\section*{Steady front of explosive crystallisation with heat loss}

\subsection*{Problem}

An amorphous Si film of thickness $d=1\ \mu\mathrm{m}$ lies on an insulating layer above a substrate. During a flash of $1\ \mathrm{ms}$ the substrate, and the film far from the front, are at the constant temperature $T_0=950\ \mathrm{K}$. A straight crystallisation front moves along $x$, in the plane of the film, at steady speed $v$ into the amorphous side. The film is a model system, and all its parameters are assumed:

\begin{center}
\begin{tabular}{ll}
latent heat per volume & $L=1000\ \mathrm{J\,cm^{-3}}$\\
heat capacity per volume & $c=2\ \mathrm{J\,cm^{-3}\,K^{-1}}$\\
thermal diffusivity & $\kappa=0.05\ \mathrm{cm^2\,s^{-1}}$\\
thermal conductance to the substrate & $G=100\ \mathrm{W\,cm^{-2}\,K^{-1}}$\\
kinetic coefficient & $\mu=0.05\ \mathrm{m\,s^{-1}\,K^{-1}}$\\
kinetic threshold temperature & $T_a=1200\ \mathrm{K}$
\end{tabular}
\end{center}

The premises are:
\begin{itemize}
\item The temperature is uniform through the thickness and along the front.
\item $\kappa$ and $c$ are constant and equal in both phases.
\item The latent heat is released at the front.
\item The net heat loss per area, flash included, is $G(T-T_0)$.
\item The front temperature $T_f$ sets the speed: $v=\mu(T_f-T_a)$ for $T_f>T_a$, and $v=0$ otherwise.
\end{itemize}

Find (a) the possible speeds and front temperatures, (b) the lowest $T_0$ that sustains a steady front in this film, (c) the smallest thickness that sustains one at the given $T_0$, and (d) the distance that the faster front covers during the flash.

\subsection*{Solution}

\paragraph{Result.} Let $\Lambda=L/c$, $\Gamma=G/(cd)$ and $u=\sqrt{4\kappa\Gamma}$. A steady front has
\begin{equation}
T_f=T_0+\frac{\Lambda}{\sqrt{1+4\kappa\Gamma/v^2}} .
\label{eq:tf}
\end{equation}
For $T_0<T_a$, steady fronts exist if and only if
\begin{equation}
\left(\frac{T_a-T_0}{\Lambda}\right)^{2/3}+\left(\frac{u}{\mu\Lambda}\right)^{2/3}\le 1 .
\label{eq:astroid}
\end{equation}
There are two speeds under the strict inequality, and they merge into one at equality.

\paragraph{Proof of the front temperature.} Put $\xi=x-vt$ and $\theta=T-T_0$. The heat balance of the film, divided by $c$, is
\begin{equation}
\kappa\theta''+v\theta'-\Gamma\theta+\Lambda v\,\delta(\xi)=0 .
\label{eq:heat}
\end{equation}
Away from the front, $\theta\propto e^{\lambda\xi}$ with
\begin{equation}
\lambda_\pm=\frac{-v\pm\sqrt{v^2+4\kappa\Gamma}}{2\kappa} .
\end{equation}
Since $\theta$ vanishes far away on both sides, $\lambda_-<0$ holds ahead of the front and $\lambda_+>0$ behind it. The temperature is continuous at $\xi=0$, with $\theta(0)=T_f-T_0$. Integrating (\ref{eq:heat}) across the front gives
\begin{equation}
\kappa(\lambda_+-\lambda_-)(T_f-T_0)=\sqrt{v^2+4\kappa\Gamma}\,(T_f-T_0)=\Lambda v ,
\end{equation}
which is (\ref{eq:tf}). The square root in (\ref{eq:tf}) exceeds 1, so $T_0>T_f-L/c$ is necessary.

\paragraph{Proof of the existence condition.} Inserting $T_f=T_a+v/\mu$ into (\ref{eq:tf}) gives $T_0=F(v)$ with
\begin{equation}
F(v)=T_a+\frac{v}{\mu}-\frac{\Lambda v}{\sqrt{v^2+u^2}},\qquad
F'(v)=\frac1\mu-\frac{\Lambda u^2}{(v^2+u^2)^{3/2}} .
\label{eq:F}
\end{equation}
$F$ starts at $T_a$ for $v=0$ and grows without bound, while $F'$ increases with $v$. If $u\ge\mu\Lambda$, then $F>T_a$ for all $v>0$, and no front exists for $T_0<T_a$. If $u<\mu\Lambda$, $F$ has one minimum. With $r=(u/\mu\Lambda)^{2/3}$, the condition $F'=0$ gives $\sqrt{v^2+u^2}=\mu\Lambda r$, hence
\begin{equation}
v_*=\mu\Lambda r\sqrt{1-r},\qquad
T_{0,c}=F(v_*)=T_a-\Lambda(1-r)^{3/2} .
\label{eq:crit}
\end{equation}
For $T_{0,c}<T_0<T_a$ there is one root on each side of $v_*$. At $T_{0,c}$ the roots merge, and below it there is none. Rearranging $T_0\ge T_{0,c}$ gives (\ref{eq:astroid}).

\paragraph{Common quantities.}
\begin{equation}
\Lambda=\frac{1000\ \mathrm{J\,cm^{-3}}}{2\ \mathrm{J\,cm^{-3}\,K^{-1}}}=500\ \mathrm{K},\qquad
\Gamma=\frac{G}{cd}=0.500\ \mu\mathrm{s}^{-1},
\end{equation}
\begin{equation}
u=\sqrt{4\kappa\Gamma}=3.16\ \mathrm{m\,s^{-1}},\qquad
\mu\Lambda=25\ \mathrm{m\,s^{-1}},\qquad r=0.252 .
\end{equation}

\paragraph{(a) Speeds.} Solving $F(v)=950\ \mathrm{K}$ numerically on each side of $v_*=5.45\ \mathrm{m\,s^{-1}}$ gives
\begin{equation}
v_1=2.33\ \mathrm{m\,s^{-1}},\qquad v_2=11.6\ \mathrm{m\,s^{-1}} .
\end{equation}
The kinetic law then gives $T_{f,1}=1247\ \mathrm{K}$ and $T_{f,2}=1432\ \mathrm{K}$.

\paragraph{(b) Critical temperature.} From (\ref{eq:crit}),
\begin{equation}
T_{0,c}=1200\ \mathrm{K}-(500\ \mathrm{K})(1-0.252)^{3/2}=877\ \mathrm{K} .
\end{equation}
Below this temperature the film sustains no steady front.

The front speed $v$ is varied in the figure, and the curve shows the substrate temperature $T_0=F(v)$ at which a front moves steadily at that speed, for $d=1\ \mu\mathrm{m}$ and the tabulated material parameters. The line at the given $T_0=950\ \mathrm{K}$ cuts the curve at the two speeds $v_1$ and $v_2$. Lowering $T_0$ brings the two crossings together until they merge at the minimum, where the line at $T_{0,c}$ touches the curve.

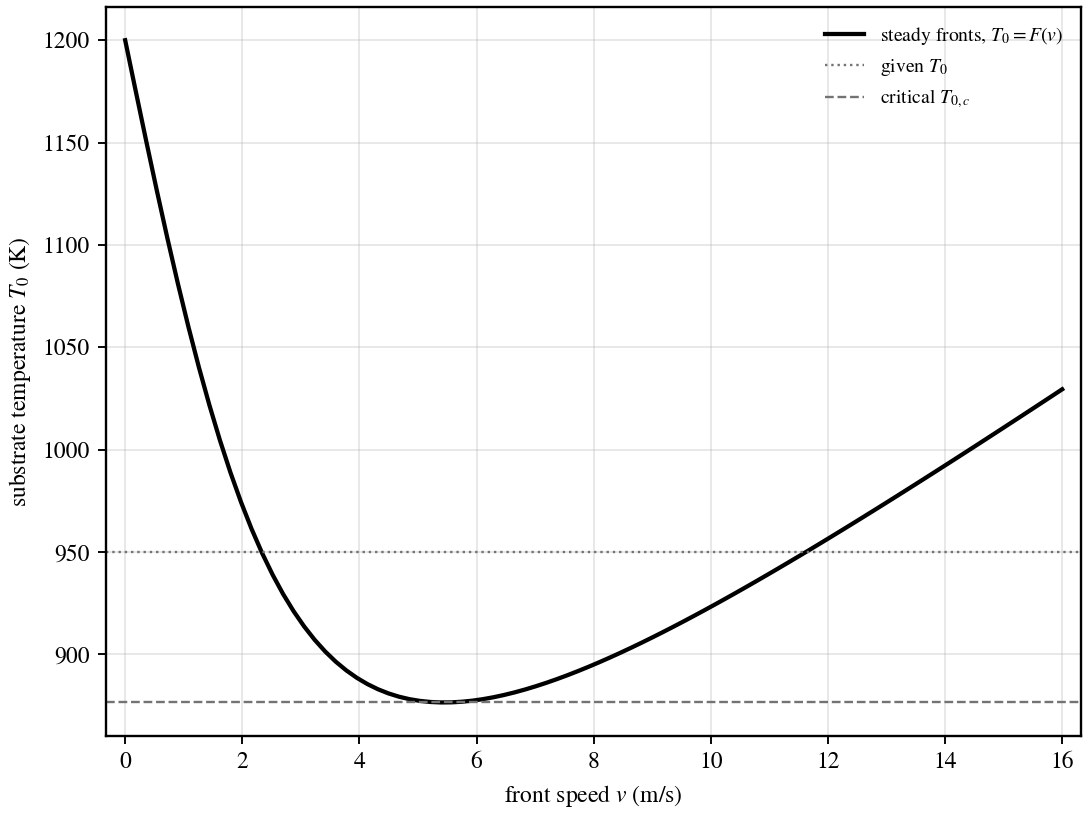

\paragraph{(c) Critical thickness.} Equality in (\ref{eq:astroid}), with $u^2=4\kappa G/(cd)$ and $G$ independent of $d$, gives
\begin{equation}
d_c=\frac{4\kappa G}{c\,\mu^2\Lambda^2}\left[1-\left(\frac{T_a-T_0}{\Lambda}\right)^{2/3}\right]^{-3}
=0.316\ \mu\mathrm{m} .
\end{equation}
A thinner film has a larger $u$ and violates (\ref{eq:astroid}).

\paragraph{(d) Distance.} At the steady speed $v_2$ throughout the flash, the front covers
\begin{equation}
v_2t=(11.6\ \mathrm{m\,s^{-1}})(1\ \mathrm{ms})=11.6\ \mathrm{mm} .
\end{equation}